# Coupled nuclear equations from the Born–Huang expansion

## Conventions and statement

**What goes into $H_e$.** Let $r$ denote the electronic coordinates and $R$ the Cartesian coordinates of nuclei $A$ with constant masses $M_A$. Write

$$H=T_N+H_e(R),\qquad T_N=-\sum_A c_A\nabla_A^2,\qquad c_A=\frac{\hbar^2}{2M_A}.$$

The operator $H_e$ contains the electronic kinetic energy and the whole potential energy, including that between nuclei. It is self-adjoint at each $R$ and contains no derivative with respect to $R$. Every $\nabla_A$ is taken at fixed $r$, and brackets mean integration over $r$ at fixed $R$.

**What is expanded.** Take the spectrum of $H_e$ to be discrete, with

$$H_e\phi_j=E_j(R)\phi_j,\qquad \langle\phi_i|\phi_j\rangle=\delta_{ij},\qquad \sum_j|\phi_j\rangle\langle\phi_j|=1 .$$

The $\phi_j(r;R)$ are taken to be single-valued and twice continuously differentiable in $R$. Completeness at each $R$ gives

$$\Psi(r,R)=\sum_j\chi_j(R)\,\phi_j(r;R),\qquad \chi_j=\langle\phi_j|\Psi\rangle. \tag{1}$$

The squared norm of $\Psi$ is $\sum_j\int|\chi_j|^2dR$, so the $\chi_j$ are normalised together. Each index $j$ is called a channel.

**Three matrices.** Define

$$\mathbf F^A_{ij}=\langle\phi_i|\nabla_A\phi_j\rangle,\qquad G^A_{ij}=\langle\phi_i|\nabla_A^2\phi_j\rangle,\qquad S^A_{ij}=\langle\nabla_A\phi_i|\cdot\nabla_A\phi_j\rangle .$$

Their derivatives stop at the bracket: all three are functions of $R$ that multiply $\chi_j$.

**The result.** The equation $H\Psi=E\Psi$ is equivalent to

$$\big[T_N+E_i(R)-E\big]\chi_i=\sum_j\sum_A\frac{\hbar^2}{2M_A}\big(2\,\mathbf F^A_{ij}\cdot\nabla_A+G^A_{ij}\big)\chi_j \tag{2}$$

for every $i$. The sum includes $j=i$.

## First derivation: projecting the differential equation

**Why $H_e$ passes through $\chi_j$.** At fixed $R$ the amplitude $\chi_j$ is a number, so

$$H_e(\chi_j\phi_j)=E_j\chi_j\phi_j .$$

**Why $T_N$ produces three terms.** Both factors depend on $R$. Applying the product rule twice,

$$\nabla_A^2(\chi_j\phi_j)=\phi_j\nabla_A^2\chi_j+2\,\nabla_A\phi_j\cdot\nabla_A\chi_j+\chi_j\nabla_A^2\phi_j .$$

Differentiate (1) term by term and collect the residual $\rho=(H-E)\Psi$:

$$\rho=\sum_j\phi_j\,(T_N+E_j-E)\chi_j-\sum_j\sum_Ac_A\big(2\,\nabla_A\phi_j\cdot\nabla_A\chi_j+\chi_j\nabla_A^2\phi_j\big).$$

**What the projection removes.** Multiply by $\phi_i^*$ and integrate over $r$. The amplitudes and their derivatives leave the integral. Orthonormality reduces the first sum to its term $j=i$, and the second sum produces $\mathbf F$ and $G$:

$$\langle\phi_i|\rho\rangle=(T_N+E_i-E)\chi_i-\sum_j\sum_Ac_A\big(2\,\mathbf F^A_{ij}\cdot\nabla_A+G^A_{ij}\big)\chi_j. \tag{3}$$

If $H\Psi=E\Psi$, then $\rho=0$ and (2) follows. The plus sign on the right of (2) is the minus sign of $T_N$ carried across the equality.

**The way back.** If (2) holds for every $i$, then by (3) the residual is orthogonal to every $\phi_i$ at every $R$. Completeness forces $\rho=0$, which proves the equivalence.

## Second derivation: making the energy stationary

**The starting point.** By the Rayleigh–Ritz principle, the bound states of $H$ are the stationary points of

$$J=\int dR\,\Big[\sum_Ac_A\langle\nabla_A\Psi|\cdot\nabla_A\Psi\rangle+\langle\Psi|H_e-E|\Psi\rangle\Big],$$

where $E$ is the Lagrange multiplier for the norm. For a complete basis, varying all the $\chi_j$ in (1) is the same as varying $\Psi$ freely. The label $A$ is suppressed in formulas that concern a single nucleus.

**Two identities.** Differentiating $\langle\phi_i|\phi_j\rangle=\delta_{ij}$ gives

$$\langle\nabla\phi_i|\phi_j\rangle=\mathbf F_{ji}^*=-\mathbf F_{ij}, \tag{4}$$

so $\mathbf F$ is anti-Hermitian. Taking the divergence of the definition of $\mathbf F$ gives

$$\nabla\cdot\mathbf F_{ij}=S_{ij}+G_{ij}. \tag{5}$$

**The functional in terms of the amplitudes.** The electronic term of $J$ is $\sum_i(E_i-E)|\chi_i|^2$. For the kinetic term insert $\nabla\Psi=\sum_j(\phi_j\nabla\chi_j+\chi_j\nabla\phi_j)$ and use (4) in one of the two cross terms:

$$\langle\nabla\Psi|\cdot\nabla\Psi\rangle=\sum_i|\nabla\chi_i|^2+\sum_{ij}\Big[\nabla\chi_i^*\cdot\mathbf F_{ij}\chi_j-\chi_i^*\,\mathbf F_{ij}\cdot\nabla\chi_j+\chi_i^*S_{ij}\chi_j\Big].$$

**The variation.** The real and imaginary parts of $\chi_i$ are independent, so $\chi_i^*$ may be varied at fixed $\chi_i$. Choose a smooth $\delta\chi_i^*$ that vanishes outside a bounded region. Integration by parts moves the gradient off $\delta\chi_i^*$ without a surface term:

$$\delta J=\int dR\;\delta\chi_i^*\Big[(T_N+E_i-E)\chi_i-\sum_j\sum_Ac_A\Lambda^A_{ij}\chi_j\Big],$$

$$\Lambda_{ij}\chi_j=\nabla\cdot(\mathbf F_{ij}\chi_j)+\mathbf F_{ij}\cdot\nabla\chi_j-S_{ij}\chi_j. \tag{6}$$

Since $\delta\chi_i^*$ is arbitrary, $J$ is stationary precisely when the square bracket vanishes for every $i$.

**Where the factor 2 and $G$ come from.** Expanding the divergence in (6) supplies a second $\mathbf F_{ij}\cdot\nabla\chi_j$. With (5),

$$\Lambda_{ij}=2\,\mathbf F_{ij}\cdot\nabla+\nabla\cdot\mathbf F_{ij}-S_{ij}=2\,\mathbf F_{ij}\cdot\nabla+G_{ij},$$

and the stationarity condition is (2).

**Why the coupling is Hermitian.** For amplitudes that vanish at infinity, (4) and an integration by parts show that the first two terms of (6) are adjoints of each other. The matrix $S$ is Hermitian by its definition. Hence $\Lambda$ is Hermitian, on the full set of channels and on any subset.

**What a finite basis leaves behind.** Keep $N$ channels, with projector $P$, and insert $1=P+(1-P)$ into $S$. By (4),

$$S_{ij}=-\sum_{\mu\ \mathrm{kept}}\mathbf F_{i\mu}\cdot\mathbf F_{\mu j}+Q_{ij},\qquad Q_{ij}=\langle\nabla\phi_i|\cdot(1-P)\nabla\phi_j\rangle .$$

Then (5) reads $G=\nabla\cdot\mathbf F+\mathbf F\cdot\mathbf F-Q$ for $N\times N$ matrices, and the kept equations become

$$\sum_j\sum_Ac_A\big[-(\nabla_A+\mathbf F^A)^2+Q^A\big]_{ij}\chi_j+(E_i-E)\chi_i=0. \tag{7}$$

The matrix $Q$ is a Gram matrix, hence positive semidefinite, and it vanishes for the complete basis.

## The equations for two coupled oscillators

**The model.** Take one light coordinate $r$ with mass $m=m_e$ and one heavy coordinate $R$ with mass $M=m_p$. The ratio $\varepsilon=m/M$ is 5.45 × 10⁻⁴. Let

$$H_e=-\frac{\hbar^2}{2m}\partial_r^2+\tfrac12k(r-R)^2+\tfrac12KR^2,$$

which contains the bilinear coupling $-krR$. Define $\omega=\sqrt{k/m}$, $\Omega=\sqrt{K/M}$ and $\ell=\sqrt{\hbar/m\omega}$. The $\phi_n$ are the real oscillator functions of $x=r-R$, and $E_n(R)=\hbar\omega(n+\tfrac12)+\tfrac12KR^2$.

**The couplings.** Put $a=(x/\ell+\ell\,\partial_x)/\sqrt2$ and fix the signs by $a\phi_n=\sqrt n\,\phi_{n-1}$. Acting on $\phi_n$, the derivative $\partial_R$ equals $-\partial_x$, so

$$F=\frac{a^\dagger-a}{\sqrt2\,\ell},\qquad G=\frac{(a^\dagger-a)^2}{2\ell^2}.$$

With primes for $d/dR$, equation (2) becomes

$$\begin{aligned}(T_N+E_n-E)\chi_n=\frac{\hbar^2}{2M}\Big\{&\frac{\sqrt2}{\ell}\big[\sqrt n\,\chi_{n-1}'-\sqrt{n+1}\,\chi_{n+1}'\big]\\&+\frac{1}{2\ell^2}\big[\sqrt{n(n-1)}\,\chi_{n-2}-(2n+1)\chi_n+\sqrt{(n+1)(n+2)}\,\chi_{n+2}\big]\Big\}.\end{aligned} \tag{8}$$

**An answer obtained without the expansion.** In the coordinates $\sqrt m\,r$ and $\sqrt M\,R$ the force-constant matrix is

$$\begin{pmatrix}\omega^2&-\sqrt\varepsilon\,\omega^2\\-\sqrt\varepsilon\,\omega^2&\Omega^2+\varepsilon\omega^2\end{pmatrix}.$$

Its trace and determinant give normal frequencies with $\omega_+^2+\omega_-^2=(1+\varepsilon)\omega^2+\Omega^2$ and $\omega_+\omega_-=\omega\Omega$. The ground-state energy is therefore

$$E_g=\frac\hbar2(\omega_++\omega_-)=\frac\hbar2\sqrt{(\omega+\Omega)^2+\varepsilon\omega^2}. \tag{9}$$

**One channel.** Dropping the right side of (8) gives the Born–Oppenheimer energy $E_{\rm BO}=\hbar(\omega+\Omega)/2$. Keeping the channel $n=0$ with its diagonal term $G_{00}=-Q_{00}=-1/(2\ell^2)$ gives $E_{\rm ad}=E_{\rm BO}+\varepsilon\hbar\omega/4$. Comparing squares with (9) shows that $E_{\rm BO}<E_g<E_{\rm ad}$.

**More channels.** Expand each $\chi_n$ in oscillator states $v$ of mass $M$ and frequency $\Omega$, with lowering operator $b$. Then $d/dR=\sqrt{M\Omega/2\hbar}\,(b-b^\dagger)$, and (8) is the eigenvalue problem of

$$\hbar\omega\big(a^\dagger a+\tfrac12\big)+\hbar\Omega\big(b^\dagger b+\tfrac12\big)+\frac\hbar2\sqrt{\varepsilon\omega\Omega}\,(a^\dagger-a)(b^\dagger-b)-\frac{\varepsilon\hbar\omega}{4}(a^\dagger-a)^2 .$$

The third term connects $(n,v)=(0,0)$ to $(1,1)$ across the gap $\hbar(\omega+\Omega)$. Its second-order shift, added to the diagonal term, gives

$$\frac{\varepsilon\hbar\omega}{4}-\frac{\varepsilon\hbar\omega\Omega}{4(\omega+\Omega)}=\frac{\varepsilon\hbar\omega^2}{4(\omega+\Omega)} .$$

This equals the term linear in $\varepsilon$ of (9) at fixed $\omega$ and $\Omega$, which checks the factor 2 in (2).

**Numbers.** Assume the model parameters $\hbar\omega$ = 10 eV and $K/k$ = 1. Then $\hbar\Omega$ = 0.233 eV and $E_g$ = 5.11802 eV. The matrix is diagonalised with $v=0,\dots,5$, the elements of $(a^\dagger-a)^2$ being formed before truncation.

| Treatment | Lowest energy minus $E_g$ (meV) |
|---|---|
| No couplings | −1.33 |
| Channel $n=0$ | 0.0312 |
| Channels $n=0,1$ | 1.77 × 10⁻⁴ |

Four channels give 5.11802 eV, in agreement with (9).

The ratio $K/k$ is varied in the plot, at fixed $\varepsilon$ and $\hbar\omega$ = 10 eV, to show how far the lowest energy $E$ of each treatment in the table lies from $E_g$: below it without couplings, above it with one or two channels. To first order in $\varepsilon$, the errors without couplings and with one channel are equal at $\Omega=\omega$, where $K/k=1/\varepsilon$ = 1836, so the diagonal term alone improves on $E_{\rm BO}$ only while the heavy oscillator is the slower one. The two-channel error stays far below both over the whole range.

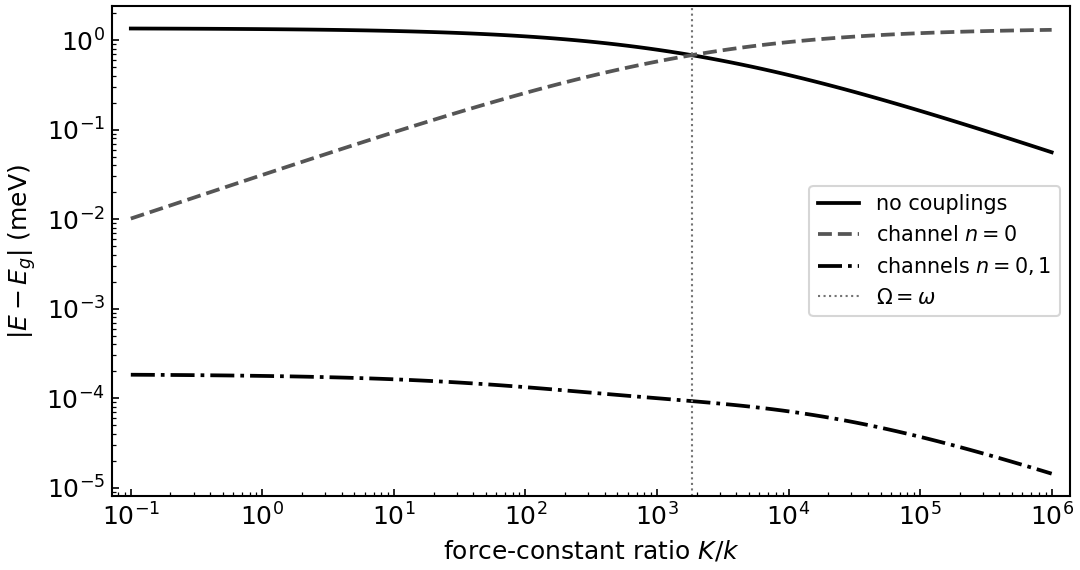

## What each route assumes

**Both routes.** Both use constant masses, Cartesian nuclear coordinates and a smooth, single-valued, orthonormal eigenbasis of $H_e$. Both need completeness for the equivalence with $H\Psi=E\Psi$. Neither uses the size of the mass ratio.

**What smoothness demands.** Differentiating $H_e\phi_j=E_j\phi_j$ and projecting on $\phi_i$ with $i\ne j$ gives

$$(E_j-E_i)\,\mathbf F^A_{ij}=\langle\phi_i|(\nabla_AH_e)|\phi_j\rangle .$$

If a gap closes while the right side tends to a nonzero limit, $\mathbf F^A_{ij}$ diverges, and that point lies outside the premises of both routes. In the oscillator model every gap is a nonzero multiple of $\hbar\omega$, independent of $R$.

**Projection.** This route assumes that (1) can be differentiated twice term by term and that $H_e$ can be applied term by term. It contains no integration over $R$, so it needs neither a nuclear boundary condition nor normalisability in $R$. It holds in any region where the basis is smooth. With $N$ channels, it states that the residual is orthogonal to the kept states.

**Stationarity.** This route assumes a normalisable $\Psi$ with finite $J$. Setting up $J$ takes one termwise derivative of (1). Passing to (2) takes second derivatives of $\chi_j$ and $\phi_j$, and termwise differentiation of $\sum_j\mathbf F_{ij}\chi_j$. With $N$ channels, it is the Rayleigh–Ritz method in a subspace. If $H$ has a ground state, the lowest energy of (7) is therefore an upper bound to the ground-state energy and cannot rise when channels are added. The bound requires $Q$ to be kept: omitting it in the one-channel oscillator problem gives $E_{\rm BO}$, which lies below $E_g$.